\section*{Lattice Green's function of the linear chain: limits and scaling}

\subsection*{Model and conventions}

Planes normal to [100] are stacked at spacing $d$ and numbered by an integer $n$. Each plane moves rigidly along its normal, with displacement $u_n$, and couples harmonically to its two adjacent planes. With atomic mass $M$, interplanar force constant $K$ per atom and applied force $F_n$ per atom,
\begin{equation}
M\ddot u_n = K(u_{n+1}+u_{n-1}-2u_n)+F_n .
\label{eom}
\end{equation}
The chain is infinite. Time dependence is $e^{-i\omega t}$ with $\omega>0$, and $G_l$ is defined by
\begin{equation}
M\omega^2 G_l+K(G_{l+1}+G_{l-1}-2G_l)=\delta_{l0},
\qquad u_l=-\sum_n G_{l-n}F_n .
\label{def}
\end{equation}
The retarded solution follows from $\omega\to\omega+i\eta$ with $\eta\to0^+$. The source then grows as $e^{\eta t}$ from zero in the distant past.

The numbers below belong to a model wiring metal with the atomic mass of copper, $M$ = 63.546~amu. Its force constant, $K$ = 50~N/m, and its plane spacing, $d$ = 0.18~nm, are assumed. All results are those of this model.

\subsection*{Closed form}

For $l\neq0$, equation \eqref{def} is solved by $e^{\pm il\theta}$ if $M\omega^2/K=2(1-\cos\theta)$, that is,
\begin{equation}
\omega=\omega_m\sin(\theta/2),\qquad \omega_m=2\sqrt{K/M}.
\label{disp}
\end{equation}
In the band, $0<\omega<\omega_m$, take $0<\theta<\pi$. Since $d\theta/d\omega>0$, a small positive $\eta$ gives $\theta$ a positive imaginary part, so the solution that decays on both sides is $A e^{i|l|\theta}$. The equation at $l=0$ gives $2iKA\sin\theta=1$, hence
\begin{equation}
G_l=\frac{-i\,e^{i|l|\theta}}{2K\sin\theta}.
\label{band}
\end{equation}
Above the band put $\theta=\pi+i\kappa$ with $\kappa>0$. Then $\omega=\omega_m\cosh(\kappa/2)$ and $\sin\theta=-i\sinh\kappa$, so
\begin{equation}
G_l=\frac{(-1)^l e^{-\kappa|l|}}{2K\sinh\kappa}
=\frac{(-1)^l e^{-\kappa|l|}}{M\omega\sqrt{\omega^2-\omega_m^2}} .
\label{above}
\end{equation}

The mode density per plane, $g(\omega)$, follows from the Fourier form of $G_0$. Its denominator is $M(\omega^2-\omega_k^2+i0^+)$, and $\delta(\omega^2-\omega_k^2)=\delta(\omega-\omega_k)/(2\omega)$ for positive frequencies. Therefore
\begin{equation}
g(\omega)=-\frac{2M\omega}{\pi}\,\mathrm{Im}\,G_0
=\frac{2}{\pi\sqrt{\omega_m^2-\omega^2}},
\qquad \int_0^{\omega_m}g\,d\omega=1 .
\label{dos}
\end{equation}

\subsection*{Dimensional analysis}

The quantities $M$, $K$, $\omega$, $\eta$ and $G_l$ contain two independent dimensions, mass and time. Three dimensionless groups remain, besides the integer $l$:
\begin{equation}
K G_l=\Gamma_l(x,\epsilon),\qquad
x=\frac{\omega}{\omega_m},\quad \epsilon=\frac{\eta}{\omega_m}.
\label{scale}
\end{equation}
The spacing $d$ enters when $l$ is converted to a distance. If $M\to\alpha M$ and $K\to\beta K$, the response keeps its shape when both $\omega$ and $\eta$ are multiplied by $\sqrt{\beta/\alpha}$, while $G_l$ is divided by $\beta$.

For the model metal $\omega_m/2\pi$ = 6.93~THz, $\hbar\omega_m$ = 28.7~meV, and the long-wave speed $d\sqrt{K/M}$ is 3920~m/s.

\subsection*{Frequency: four regimes}

Take $\epsilon\to0$ first. Equations \eqref{band} and \eqref{above} give $K|G_0|=1/(4x\sqrt{|1-x^2|})$.

\paragraph{Low frequency, $x\ll1$.} Expanding $\theta=2\arcsin x$ and the amplitude gives
\begin{equation}
\theta=2x+\frac{x^3}{3}+\dots,\qquad
G_0=-\frac{i}{4Kx}\left(1+\frac{x^2}{2}+\dots\right).
\label{low}
\end{equation}
The leading term is the elastic continuum. The force needed per unit velocity at the driven plane is $1/(i\omega G_0)=2\sqrt{KM}\sqrt{1-x^2}$, which tends to $2\sqrt{KM}$.

\paragraph{Just below the edge, $x=1-\delta$.} Write $\theta=\pi-q$. Then $\cos(q/2)=1-\delta$, so $q=4\arcsin\sqrt{\delta/2}$ and
\begin{equation}
q=\sqrt{8\delta}\left(1+\frac{\delta}{12}+\dots\right),\qquad
G_0=-\frac{i}{4K\sqrt{2\delta}}\left(1+\frac{5\delta}{4}+\dots\right).
\label{below}
\end{equation}

\paragraph{Just above the edge, $x=1+\delta$.} Here $\kappa/4=\mathrm{arsinh}\sqrt{\delta/2}$ and $x\sqrt{x^2-1}=\sqrt{2\delta}\,(1+\delta)\sqrt{1+\delta/2}$, so
\begin{equation}
\kappa=\sqrt{8\delta}\left(1-\frac{\delta}{12}+\dots\right),\qquad
G_0=\frac{1}{4K\sqrt{2\delta}}\left(1-\frac{5\delta}{4}+\dots\right).
\label{over}
\end{equation}
Crossing the edge turns an imaginary, power-absorbing response into a real one.

\paragraph{High frequency, $x\gg1$.} From $e^{\kappa/2}=x+\sqrt{x^2-1}$,
\begin{equation}
G_l=\frac{1}{M\omega^2}\left(-\frac{K}{M\omega^2}\right)^{|l|}
\left(1+\frac{|l|+1}{2x^2}+\dots\right).
\label{high}
\end{equation}
The leading term has one factor of $K$ for each bond between source and observer. At $l=0$ it is the response of a free atom. The expansion requires $x^2\gg(|l|+1)/2$, so a distant plane reaches this regime at a higher frequency.

The table compares the closed form of $K|G_0|$ with these expansions.

\begin{tabular}{lccccc}
Regime & $x$ & $\omega/2\pi$ (THz) & closed form & leading & with correction\\
\hline
low & 0.2 & 1.39 & 1.276 & 1.250 & 1.275\\
below edge & 0.95 & 6.58 & 0.8428 & 0.7906 & 0.8400\\
above edge & 1.05 & 7.28 & 0.7437 & 0.7906 & 0.7412\\
high & 3 & 20.8 & 0.02946 & 0.02778 & 0.02932
\end{tabular}

In every row the correction moves the leading value closer to the closed form.

\paragraph{Crossovers.} The leading magnitudes in \eqref{low} and \eqref{below} are equal when $x^2=2(1-x)$, or $x=\sqrt3-1$. This is 5.07~THz in the model metal. The minimum of $|G_0|$ in the band lies at $\theta=\pi/2$, $x=1/\sqrt2$, or 4.90~THz, where $K|G_0|=1/2$ and $|G_0|$ = 0.0100~m/N. Above the band, the decay length $1/\kappa$ equals one plane spacing at $x=\cosh(1/2)$, or 7.81~THz.

\paragraph{Mode density.} The corresponding limits of \eqref{dos} are
\begin{equation}
g\to\frac{2}{\pi\omega_m}\left(1+\frac{x^2}{2}\right)\ (x\ll1),
\qquad
g\to\frac{2}{\pi\omega_m\sqrt{2\delta}}\left(1+\frac{\delta}{4}\right)\ (\delta\ll1).
\label{doslim}
\end{equation}
Their leading terms cross at $x=1/2$. The fraction of modes between $(1-\delta)\omega_m$ and $\omega_m$ is $q/\pi$, which tends to $\sqrt{8\delta}/\pi$. For $\delta$ = 0.01 the fraction is 0.0901.

\subsection*{Mass and force constant at fixed frequency}

Since $4x^2=M\omega^2/K$, a light mass or a stiff spring gives the continuum, and a heavy mass or a soft spring gives the free atom:
\begin{equation}
G_0=
\begin{cases}
\displaystyle -\frac{i}{2\omega\sqrt{KM}}\left(1+\frac{M\omega^2}{8K}+\dots\right), & M\omega^2/K\ll4,\\[\medskipamount]
\displaystyle \frac{1}{M\omega^2}\left(1+\frac{2K}{M\omega^2}+\dots\right), & M\omega^2/K\gg4 .
\end{cases}
\label{mk}
\end{equation}
Thus $|G_0|$ scales as $M^{-1/2}K^{-1/2}$ in the first case and as $M^{-1}K^0$ in the second. The two are separated by the band edge, $M\omega^2/K=4$. At 1~THz, with the mass held fixed, the edge is reached when $K$ is lowered to 1.04~N/m. With $K$ held fixed, it is reached when $M$ is raised to 3050~amu.

\subsection*{Distance: near field, wave and dispersion}

\paragraph{Near field at low frequency.} For fixed $l$ and $|l|\theta\ll1$, equation \eqref{band} becomes
\begin{equation}
2KG_l=-\frac{i}{\theta}+|l|+i\theta\left(\frac{l^2}{2}-\frac16\right)+\dots
\label{near}
\end{equation}
The first term is common to all planes and diverges as $1/\omega$ when $\omega\to0$: the velocity amplitude per unit force tends to $1/(2\sqrt{KM})$, and the displacement amplitude is the velocity amplitude divided by $\omega$. The difference $G_l-G_0$ stays finite, and $K(G_l-G_0)$ tends to $|l|/2$. By \eqref{def}, a force $F$ at the origin gives $K(u_l-u_0)=-F|l|/2$: each bond carries half the force.

\paragraph{Wave regime.} For $|l|\theta\gg1$ the phase varies through many radians between source and observer, while $K|G_l|=1/(2\sin\theta)$ is independent of $l$. The crossover $|l|\theta=1$ lies at $x=\sin[1/(2|l|)]$. For $|l|$ = 10 this is 0.346~THz.

\paragraph{Dispersion distance.} Keeping the continuum phase $2x|l|$ leaves a phase error $|l|(\theta-2x)$. It reaches one radian at
\begin{equation}
l_d=\frac{1}{\theta-2x}\simeq\frac{3}{x^3}\qquad(x\ll1).
\label{ld}
\end{equation}
Small $x$ is therefore insufficient for the continuum form of $G_l$; the condition $|l|x^3\ll3$ is needed as well. At 1~THz, $x$ = 0.144 and $l_d$ = 989 planes, or 178~nm. The leading estimate $3/x^3$ gives 998 planes.

\paragraph{Near field at the edge.} Above the band, for $\kappa|l|\ll1$,
\begin{equation}
2(-1)^lKG_l=\frac1\kappa-|l|+\kappa\left(\frac{l^2}{2}-\frac16\right)+\dots
\label{edgefield}
\end{equation}
For $\kappa|l|\gg1$ the response is exponentially small compared with $G_0$. The crossover $\kappa|l|=1$ lies at $x=\cosh[1/(2|l|)]$, which is $1+1/(8l^2)$ to leading order. For $|l|$ = 10 it is 0.00866~THz above the edge.

\subsection*{Growth rate of the source}

\paragraph{Small $\epsilon$ inside the band.} Replacing $x$ by $x+i\epsilon$ in $\theta=2\arcsin x$ gives
\begin{equation}
\theta\to\theta+\frac{2i\epsilon}{\sqrt{1-x^2}}-\frac{\epsilon^2x}{(1-x^2)^{3/2}}+\dots
\label{eta}
\end{equation}
To first order the amplitude falls as $e^{-|l|/l_\eta}$ with $l_\eta=\sqrt{1-x^2}/(2\epsilon)$. This equals the group velocity divided by $\eta d$: a distant plane receives a wave emitted earlier, when the source was weaker. For an assumed $\eta$ = 50~ns$^{-1}$ and a frequency of 1~THz, $l_\eta$ = 431 planes, which is shorter than $l_d$.

The dispersion distance $l_d$ falls steeply with frequency and drops below the nearly constant $l_\eta$ at 1.32~THz. The figure shows both lengths and the near-field boundary $|l|=1/\theta$ against frequency, for the model metal with $K$ = 50~N/m and $\eta$ = 50~ns$^{-1}$ held fixed. The continuum wave form of $G_l$, without dispersion or attenuation, applies well above the near-field boundary and well below both of the other curves.

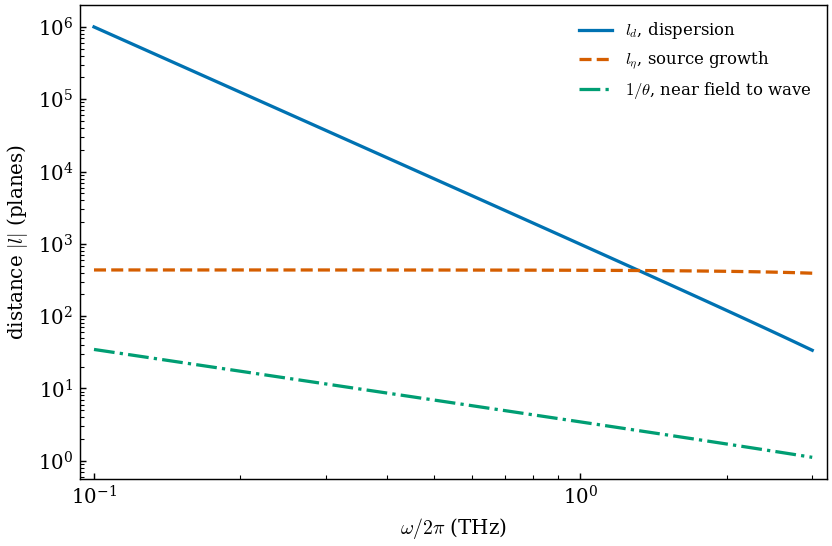

\paragraph{At the edge.} With $x=1-\delta$, the leading part of $(x+i\epsilon)^2-1$ is $-2\delta+2i\epsilon$. The edge singularity is rounded within $\delta\simeq\epsilon$, and at $x=1$
\begin{equation}
|G_0|=\frac{1}{4K\sqrt{2\epsilon}}\left(1-\frac{9\epsilon^2}{16}+\dots\right).
\label{peak}
\end{equation}
The same $\eta$ gives $K|G_0|$ = 5.22 at $\omega=\omega_m$.

\paragraph{Small and large $\epsilon$ at $\omega=0$.} Setting $x=0$ gives
\begin{equation}
G_0=-\frac{1}{4K\epsilon\sqrt{1+\epsilon^2}}\to
\begin{cases}
\displaystyle -\frac{1}{4K\epsilon}\left(1-\frac{\epsilon^2}{2}\right), & \epsilon\ll1,\\[\medskipamount]
\displaystyle -\frac{1}{M\eta^2}\left(1-\frac{1}{2\epsilon^2}\right), & \epsilon\gg1 .
\end{cases}
\label{static}
\end{equation}
The leading terms cross at $\epsilon=1$, that is, at $\eta=\omega_m$. A slowly growing force moves an elastic continuum, and a rapidly growing one moves a free atom.